# Coherent states as Poisson superpositions

## Premises and conventions

A particle of mass $m$ moves nonrelativistically along one axis in a harmonic potential of angular frequency $\omega>0$. Its states are normalised square-integrable functions of $x$, and they evolve by the Schrödinger equation with

$$
H=\frac{\hat p^2}{2m}+\frac12 m\omega^2\hat x^2,\qquad [\hat x,\hat p]=i\hbar . \tag{1}
$$

The particle is coupled to nothing else. We introduce the length and momentum scales

$$
x_0=\sqrt{\frac{\hbar}{2m\omega}},\qquad p_0=m\omega x_0,\qquad x_0p_0=\frac{\hbar}{2}, \tag{2}
$$

and define the lowering operator $a$, with its adjoint $a^\dagger$, by

$$
a=\frac12\left(\frac{\hat x}{x_0}+\frac{i\hat p}{p_0}\right),\qquad
\hat x=x_0(a+a^\dagger),\qquad \hat p=-ip_0(a-a^\dagger). \tag{3}
$$

Multiplying out and using the commutator in (1) gives

$$
a^\dagger a=\frac{\hat x^2}{4x_0^2}+\frac{\hat p^2}{4p_0^2}-\frac12,\qquad
aa^\dagger=\frac{\hat x^2}{4x_0^2}+\frac{\hat p^2}{4p_0^2}+\frac12 .
$$

By (2), the two quadratic terms add up to $H/\hbar\omega$. Hence

$$
[a,a^\dagger]=1,\qquad H=\hbar\omega\left(N+\tfrac12\right),\qquad N=a^\dagger a . \tag{4}
$$

We take the stationary states as known. The eigenvectors $|n\rangle$ of $N$, with $n=0,1,2,\dots$, form a complete orthonormal set and have energies $\hbar\omega(n+\tfrac12)$. Their phases are chosen so that

$$
a|n\rangle=\sqrt n\,|n-1\rangle,\qquad a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle , \tag{5}
$$

and their wave functions are

$$
\langle x|n\rangle=\frac{(2\pi x_0^2)^{-1/4}}{\sqrt{2^n n!}}\,H_n(\xi)\,e^{-\xi^2/2},\qquad \xi=\frac{x}{\sqrt2\,x_0}. \tag{6}
$$

The Hermite polynomials $H_n$ are those of the generating function $\sum_n H_n(\xi)s^n/n!=\exp(2\xi s-s^2)$, which converges for every complex $s$.

A **coherent state** $|\alpha\rangle$ is defined as a normalised eigenvector of the lowering operator:

$$
a|\alpha\rangle=\alpha|\alpha\rangle,\qquad \langle\alpha|a^\dagger=\alpha^*\langle\alpha| . \tag{7}
$$

The second equation is the adjoint of the first. Since $a$ is not Hermitian, we allow $\alpha$ to be complex. Greek letters in a ket label coherent states, and the letters $n$ and $k$ label number states. The symbol $|\psi\rangle$ denotes a general state.

## Solving the eigenvalue equation

Completeness of the number states lets us write $|\alpha\rangle=\sum_n c_n|n\rangle$ with $c_n=\langle n|\alpha\rangle$. The adjoint of the second relation in (5) is $\langle n|a=\sqrt{n+1}\,\langle n+1|$. Projecting (7) on $\langle n|$ therefore gives the recurrence

$$
\sqrt{n+1}\,c_{n+1}=\alpha\,c_n .
$$

It yields $c_1=\alpha c_0$, then $c_2=\alpha^2c_0/\sqrt2$, and by induction

$$
c_n=\frac{\alpha^n}{\sqrt{n!}}\,c_0 .
$$

The single number $c_0$ fixes all the coefficients, so the eigenvalue $\alpha$ is nondegenerate. The squared norm is an exponential series,

$$
\langle\alpha|\alpha\rangle=|c_0|^2\sum_{n=0}^\infty\frac{|\alpha|^{2n}}{n!}=|c_0|^2e^{|\alpha|^2},
$$

and is finite for every $\alpha$. Normalisation requires $|c_0|=e^{-|\alpha|^2/2}$. We fix the remaining phase by taking $c_0$ real and positive, and obtain

$$
\boxed{\;|\alpha\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^\infty\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle\;} \tag{8}
$$

Conversely, the coefficients of (8) satisfy the recurrence, and $\sum_n n|c_n|^2$ converges by the ratio test. The operator $a$ may thus be applied term by term, and it returns $\alpha|\alpha\rangle$. Every complex number is therefore an eigenvalue of $a$, and any normalised eigenvector with that eigenvalue equals (8) up to a phase factor. For $\alpha=0$ the series reduces to the ground state.

## The Poisson distribution

By the Born rule, a measurement of the energy in the state (8) gives $\hbar\omega(n+\tfrac12)$ with probability

$$
P_n=|\langle n|\alpha\rangle|^2=e^{-\bar n}\,\frac{\bar n^{\,n}}{n!},\qquad \bar n=|\alpha|^2 . \tag{9}
$$

This is the Poisson distribution with parameter $\bar n$. It depends on the modulus of $\alpha$ and not on its argument, which enters (8) through the relative phases $e^{in\arg\alpha}$ of the terms.

To find the moments, we move every $a^\dagger$ to the left of every $a$ with the commutator (4). Each operator then acts on an eigenvector, and (7) gives

$$
\langle\alpha|(a^\dagger)^j a^k|\alpha\rangle=(\alpha^*)^j\alpha^k \tag{10}
$$

for nonnegative integers $j$ and $k$. In particular $\langle N\rangle=|\alpha|^2=\bar n$. Since $N^2=a^\dagger(a^\dagger a+1)a=(a^\dagger)^2a^2+a^\dagger a$, we also have $\langle N^2\rangle=\bar n^2+\bar n$. With $\Delta$ denoting a standard deviation,

$$
\Delta N=\sqrt{\bar n},\qquad \langle H\rangle=\hbar\omega\left(\bar n+\tfrac12\right),\qquad \Delta H=\hbar\omega\sqrt{\bar n}. \tag{11}
$$

For $\bar n>0$ the relative spread $\Delta N/\bar n=1/\sqrt{\bar n}$ falls as the excitation grows.

The peak of the distribution follows from the ratio $P_n/P_{n-1}=\bar n/n$. The probabilities rise while $n<\bar n$ and fall once $n>\bar n$. The most probable level is therefore the integer part of $\bar n$; when $\bar n$ is a positive integer, the levels $\bar n-1$ and $\bar n$ share the maximum.

## Position, momentum and wave function

Write $\alpha=u+iv$ with $u$ and $v$ real. Equations (3) and (10) give the mean position and momentum,

$$
\bar x=x_0(\alpha+\alpha^*)=2x_0u,\qquad \bar p=-ip_0(\alpha-\alpha^*)=2p_0v . \tag{12}
$$

The complex $\alpha$ plane is thus the phase plane of the mean values, with position measured in units of $2x_0$ and momentum in units of $2p_0$. For the second moments we square (3) and use $aa^\dagger=a^\dagger a+1$:

$$
\hat x^2=x_0^2\left[a^2+(a^\dagger)^2+2a^\dagger a+1\right],\qquad
\hat p^2=p_0^2\left[-a^2-(a^\dagger)^2+2a^\dagger a+1\right].
$$

Equation (10) turns these into

$$
\langle\hat x^2\rangle=x_0^2\left[(\alpha+\alpha^*)^2+1\right]=\bar x^2+x_0^2,\qquad
\langle\hat p^2\rangle=p_0^2\left[1-(\alpha-\alpha^*)^2\right]=\bar p^2+p_0^2 .
$$

Subtracting the squares of the means leaves

$$
\Delta x=x_0,\qquad \Delta p=p_0,\qquad \Delta x\,\Delta p=\frac{\hbar}{2}. \tag{13}
$$

The widths are independent of $\alpha$, so they equal those of the ground state, and their product attains the lower bound of the Heisenberg uncertainty relation.

The wave function follows by inserting (6) into (8). The sum over $n$ is the generating function of the Hermite polynomials at $s=\alpha/\sqrt2$, for which $2\xi s=\alpha x/x_0$ and $s^2=\alpha^2/2$. Hence

$$
\langle x|\alpha\rangle=(2\pi x_0^2)^{-1/4}\exp\left[-\frac{x^2}{4x_0^2}+\frac{\alpha x}{x_0}-\frac{\alpha^2+|\alpha|^2}{2}\right].
$$

Now $(\alpha^2+|\alpha|^2)/2=u^2+iuv$. The real part of the exponent is therefore the complete square $-(x-2x_0u)^2/4x_0^2$, and the imaginary part is $vx/x_0-uv$. By (2) and (12), $v/x_0=\bar p/\hbar$ and $uv=\bar p\,\bar x/2\hbar$, so that

$$
\langle x|\alpha\rangle=(2\pi x_0^2)^{-1/4}\exp\left[-\frac{(x-\bar x)^2}{4x_0^2}+\frac{i\bar p}{\hbar}\left(x-\frac{\bar x}{2}\right)\right]. \tag{14}
$$

The Poisson superposition sums to the ground-state Gaussian, translated to $\bar x$ and multiplied by a plane wave of momentum $\bar p$.

## Evolution with fixed width

Let the state at $t=0$ be $|\alpha\rangle$. Under the Hamiltonian (1), each number state acquires the factor $e^{-i\omega t(n+1/2)}$, so that

$$
e^{-iHt/\hbar}|\alpha\rangle=e^{-i\omega t/2}\,e^{-|\alpha|^2/2}\sum_{n=0}^\infty\frac{\left(\alpha e^{-i\omega t}\right)^n}{\sqrt{n!}}\,|n\rangle .
$$

Here the equal spacing of the levels has allowed the part of the phase that depends on $n$ to be absorbed into the $n$th power of $\alpha$. Because $|\alpha e^{-i\omega t}|=|\alpha|$, the normalising factor is the one that belongs to the new argument. Comparison with (8) gives

$$
\boxed{\;e^{-iHt/\hbar}|\alpha\rangle=e^{-i\omega t/2}\,|\alpha(t)\rangle,\qquad \alpha(t)=\alpha\,e^{-i\omega t}\;} \tag{15}
$$

A coherent state remains coherent. Its label moves clockwise on a circle in the complex plane, and the probabilities (9) stay constant. Taking the real and imaginary parts of $\alpha(t)$ in (12), with $p_0=m\omega x_0$, we find

$$
\bar x(t)=\bar x(0)\cos\omega t+\frac{\bar p(0)}{m\omega}\sin\omega t,\qquad
\bar p(t)=\bar p(0)\cos\omega t-m\omega\,\bar x(0)\sin\omega t . \tag{16}
$$

These functions solve the classical equations $d\bar x/dt=\bar p/m$ and $d\bar p/dt=-m\omega^2\bar x$. The classical energy of this orbit is

$$
\frac{\bar p^2}{2m}+\frac12m\omega^2\bar x^2=\hbar\omega\,(u^2+v^2)=\hbar\omega\,\bar n ,
$$

which by (11) is the mean energy above the ground state.

Equations (13) and (14) hold for every value of the label, and so they hold at every instant. The probability density is

$$
|\psi(x,t)|^2=\frac{1}{\sqrt{2\pi}\,x_0}\exp\left[-\frac{\left(x-\bar x(t)\right)^2}{2x_0^2}\right]. \tag{17}
$$

The packet follows the classical trajectory with unchanged shape and with the fixed width $x_0$. After one period $T=2\pi/\omega$ the label is back at its starting value, and the state vector has been multiplied by $e^{-i\pi}=-1$.

## Overlap of two coherent states

Expand both $|\alpha\rangle$ and $|\beta\rangle$ according to (8). Orthonormality of the number states reduces the double sum to a single one:

$$
\langle\alpha|\beta\rangle=e^{-(|\alpha|^2+|\beta|^2)/2}\sum_{n=0}^\infty\frac{(\alpha^*\beta)^n}{n!}
=\exp\left[-\frac{|\alpha|^2}{2}-\frac{|\beta|^2}{2}+\alpha^*\beta\right]. \tag{18}
$$

Multiplication by the complex conjugate gives the exponent $-|\alpha|^2-|\beta|^2+\alpha^*\beta+\alpha\beta^*$, which equals $-|\alpha-\beta|^2$. Therefore

$$
\boxed{\;|\langle\alpha|\beta\rangle|^2=e^{-|\alpha-\beta|^2}\;} \tag{19}
$$

The exponential has no zero, so no two coherent states are orthogonal. If their mean positions differ by $\delta x$ and their mean momenta by $\delta p$, then (12) gives

$$
|\alpha-\beta|^2=\frac{\delta x^2}{4x_0^2}+\frac{\delta p^2}{4p_0^2}.
$$

The overlap thus decays as a Gaussian in the phase-plane separation, on the scales set by the widths (13).

## Resolution of unity

We use the area element $d^2\alpha=du\,dv$, which is $r\,dr\,d\varphi$ in polar coordinates $\alpha=re^{i\varphi}$. To control the integral over the infinite plane, first integrate the projectors over a disc of radius $R$:

$$
\Pi_R=\int_{|\alpha|\le R}\frac{d^2\alpha}{\pi}\,|\alpha\rangle\langle\alpha| .
$$

Each projector has norm one and the disc has finite area, so $\Pi_R$ is a bounded operator. By (8), its matrix elements are

$$
\langle n|\Pi_R|k\rangle=\frac{1}{\pi\sqrt{n!\,k!}}\int_0^R dr\,r^{n+k+1}e^{-r^2}\int_0^{2\pi}d\varphi\,e^{i(n-k)\varphi}.
$$

The angular integral equals $2\pi\delta_{nk}$. In the remaining radial integral the substitution $y=r^2$ gives

$$
\langle n|\Pi_R|k\rangle=\delta_{nk}\,g_n(R),\qquad g_n(R)=\frac{1}{n!}\int_0^{R^2}y^ne^{-y}\,dy . \tag{20}
$$

The integrand is positive, and Euler's integral over the whole half-line equals $n!$. Each $g_n(R)$ therefore lies between 0 and 1 and tends to 1 as $R\to\infty$. For any normalised state $|\psi\rangle$,

$$
\big\|(1-\Pi_R)|\psi\rangle\big\|^2=\sum_{n=0}^\infty\left[1-g_n(R)\right]^2|\langle n|\psi\rangle|^2 .
$$

Every term tends to zero and is bounded by the corresponding term of the convergent series $\sum_n|\langle n|\psi\rangle|^2$. By the dominated convergence theorem the sum tends to zero. We have proved

$$
\boxed{\;\int\frac{d^2\alpha}{\pi}\,|\alpha\rangle\langle\alpha|=1\;} \tag{21}
$$

in the sense that the integral over a growing disc, applied to any state, converges in norm to that state.

By (12) and (2), the measure is $d^2\alpha/\pi=d\bar x\,d\bar p/(2\pi\hbar)$, which assigns unit weight to a phase-plane area $2\pi\hbar$. Applying (21) to a state gives the expansion

$$
|\psi\rangle=\int\frac{d^2\alpha}{\pi}\,\langle\alpha|\psi\rangle\,|\alpha\rangle .
$$

The coefficient function in such an expansion is not unique. The $n$th component of $\int d^2\alpha\,\alpha\,|\alpha\rangle$ contains the angular integral of $e^{i(n+1)\varphi}$, so this vector vanishes for every disc centred on the origin. Adding any multiple of $\alpha$ to $\langle\alpha|\psi\rangle$ therefore leaves $|\psi\rangle$ unchanged. The coherent states span the state space but are linearly dependent in this sense, and they are called overcomplete.

## Preparation by displacing the trap

Let the minimum of the potential be at a prescribed position $X(t)$, with the curvature unchanged. Keep $a$ as defined in (3), and put $\eta(t)=X(t)/2x_0$. Replacing $\hat x$ by $\hat x-X$ replaces $a$ by $a-\eta$, so (4) becomes

$$
H_X=\frac{\hat p^2}{2m}+\frac12m\omega^2(\hat x-X)^2=\hbar\omega\left[(a^\dagger-\eta)(a-\eta)+\frac12\right]. \tag{22}
$$

Suppose that for $t<0$ the minimum rests at $X=d>0$ and the particle is in the ground state. The mean of (22) in a state $|\psi\rangle$ is $\hbar\omega\left[\|(a-\eta)|\psi\rangle\|^2+\tfrac12\right]$, which is least when $(a-\eta)|\psi\rangle=0$. This is the eigenvalue equation (7). The initial state is therefore the coherent state with

$$
\alpha_0=\frac{d}{2x_0},\qquad \bar n=\alpha_0^2=\frac{m\omega d^2}{2\hbar}. \tag{23}
$$

**Sudden displacement.** At $t=0$ let the minimum jump to $X=0$. The state vector is continuous in time, while the Hamiltonian changes to (1). The levels of the new trap are then populated according to (9), and the mean energy above its ground state is $\hbar\omega\bar n=\tfrac12m\omega^2d^2$. By (16), the packet moves as $\bar x(t)=d\cos\omega t$.

The probability $W(t)$ of finding the particle in its initial state follows from (15) and (19). With $|1-e^{-i\omega t}|^2=4\sin^2(\omega t/2)$,

$$
W(t)=\left|\langle\alpha_0|\alpha_0e^{-i\omega t}\rangle\right|^2=\exp\left[-4\bar n\sin^2\frac{\omega t}{2}\right]. \tag{24}
$$

It has the minimum $e^{-4\bar n}$ at $t=T/2$ and returns to 1 at $t=T$. Provided that $\alpha_0\ge\tfrac12$, it first reaches $1/e$ at

$$
t_e=\frac{2}{\omega}\arcsin\frac{1}{2\alpha_0}. \tag{25}
$$

**Finite switching time.** To find the condition under which a displacement counts as sudden, let $U(t)$ be the evolution operator of (22) for a moving minimum. From (4), $[H_X,a]=-\hbar\omega(a-\eta)$. The Heisenberg operator $a_H=U^\dagger aU$ thus obeys

$$
\frac{da_H}{dt}=-i\omega\,(a_H-\eta).
$$

The solution is $a_H(t)=e^{-i\omega t}a+\lambda(t)$, where $\lambda(t)=i\omega\int_0^t e^{-i\omega(t-t')}\eta(t')\,dt'$ is a number. It follows that

$$
a\,U|\alpha_0\rangle=U\,a_H|\alpha_0\rangle=\left[\alpha_0e^{-i\omega t}+\lambda(t)\right]U|\alpha_0\rangle .
$$

The evolved state is an eigenvector of $a$. By the uniqueness shown with (8), it is a coherent state up to a phase, and its label satisfies $d\alpha/dt=-i\omega(\alpha-\eta)$.

Take a linear ramp, $\eta=\alpha_0(1-t/\tau)$ for $0\le t\le\tau$, with $\eta=0$ afterwards. The difference $z=\alpha-\eta$ starts from zero and obeys $dz/dt=-i\omega z+\alpha_0/\tau$ during the ramp. Integrating, and using $\eta(\tau)=0$, gives

$$
\alpha(\tau)=\alpha_0\,\frac{1-e^{-i\omega\tau}}{i\omega\tau}=\alpha_0\,e^{-i\omega\tau/2}\,\frac{\sin(\omega\tau/2)}{\omega\tau/2}.
$$

The final populations are again Poissonian, with a mean $\bar n_\tau$ given by

$$
\frac{\bar n_\tau}{\bar n}=\left[\frac{\sin(\omega\tau/2)}{\omega\tau/2}\right]^2=1-\frac{(\omega\tau)^2}{12}+O\!\left((\omega\tau)^4\right). \tag{26}
$$

The sudden result (23) is recovered for $\omega\tau\ll1$. For $\tau=T$ the sine vanishes, and the particle arrives in the ground state of the new trap.

## Numerical illustration: a displaced Be⁺ ion

We model the centre-of-mass motion of a $^9\mathrm{Be}^+$ ion along one trap axis by (22). The ion is a point particle of mass 9.012 amu whose charge $q$ is one elementary charge. The premises are a harmonic potential, no coupling to the other two directions, to the internal state or to the surroundings, and an ion initially in the motional ground state. The trap frequency $\omega/2\pi$ is an assumed model parameter, 1 MHz, so the results below are those of the model. The minimum is displaced suddenly by $d$ = 100 nm.

A uniform electric field $\mathcal E$ adds $-q\mathcal E x$ to the potential in (1) and, on completing the square, moves the minimum to $q\mathcal E/m\omega^2$. The displacement can therefore be produced by switching off a field $\mathcal E=m\omega^2d/q$ = 0.369 V/m.

The level spacing is $\hbar\omega$ = 4.14 × 10⁻⁹ eV, and (2) gives the width $x_0$ = 23.7 nm. From (23), the coherent amplitude is $\alpha_0$ = 2.11 and the mean quantum number is $\bar n$ = 4.46, with standard deviation $\Delta N$ = 2.11. The mean energy above the ground state is 1.84 × 10⁻⁸ eV, and the energy spread (11) is 8.73 × 10⁻⁹ eV. The populations (9) of the first ten levels are:

| $n$ | $P_n$ | $n$ | $P_n$ |
|---|---|---|---|
| 0 | 0.0116 | 5 | 0.1700 |
| 1 | 0.0516 | 6 | 0.1263 |
| 2 | 0.1151 | 7 | 0.0804 |
| 3 | 0.1711 | 8 | 0.0448 |
| 4 | 0.1907 | 9 | 0.0222 |

The most probable level is $n=4$, the integer part of $\bar n$. The levels with $n\ge10$ together carry the probability 0.0161. If the displacement were a linear ramp lasting 20 ns, (26) would lower $\bar n$ by 0.13 percent.

After the jump the packet (17) oscillates with period $T$ = 1000 ns and an amplitude of 4.22 times its fixed width. Its mean velocity has the amplitude $\omega d$ = 0.628 m/s, while its velocity spread stays at $p_0/m$ = 0.149 m/s. By (25), the probability of finding the ion in its initial state falls to $1/e$ after 76.1 ns. At half a period the packet is centred 200 nm from its starting point, and (24) gives $W$ = 1.8 × 10⁻⁸. After a full period all the number states have regained their initial relative phases, and $W=1$.

How does the size of the jump affect the loss and return of the initial state? The plot shows $W(t)$ from (24) for the same ion in the 1 MHz trap, with $d$ = 100 nm, 50 nm and 20 nm. All three curves return to 1 at $t=T$, but a larger jump gives a faster decay and a narrower revival, while for the smallest, with $\alpha_0$ = 0.42 below $\tfrac12$, $W$ never falls to $1/e$.

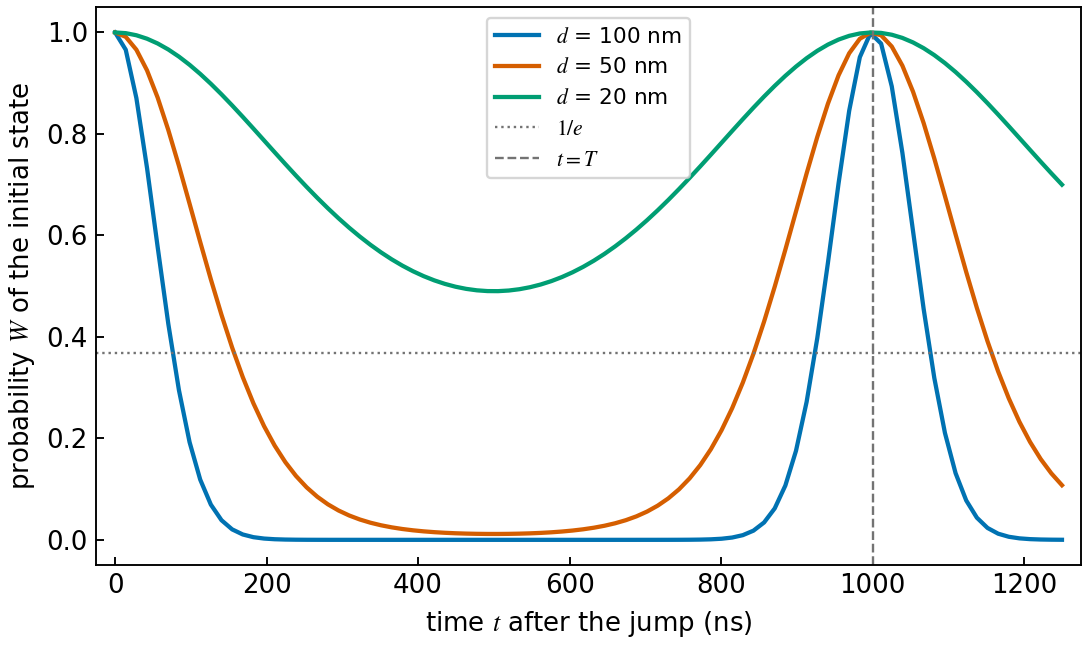

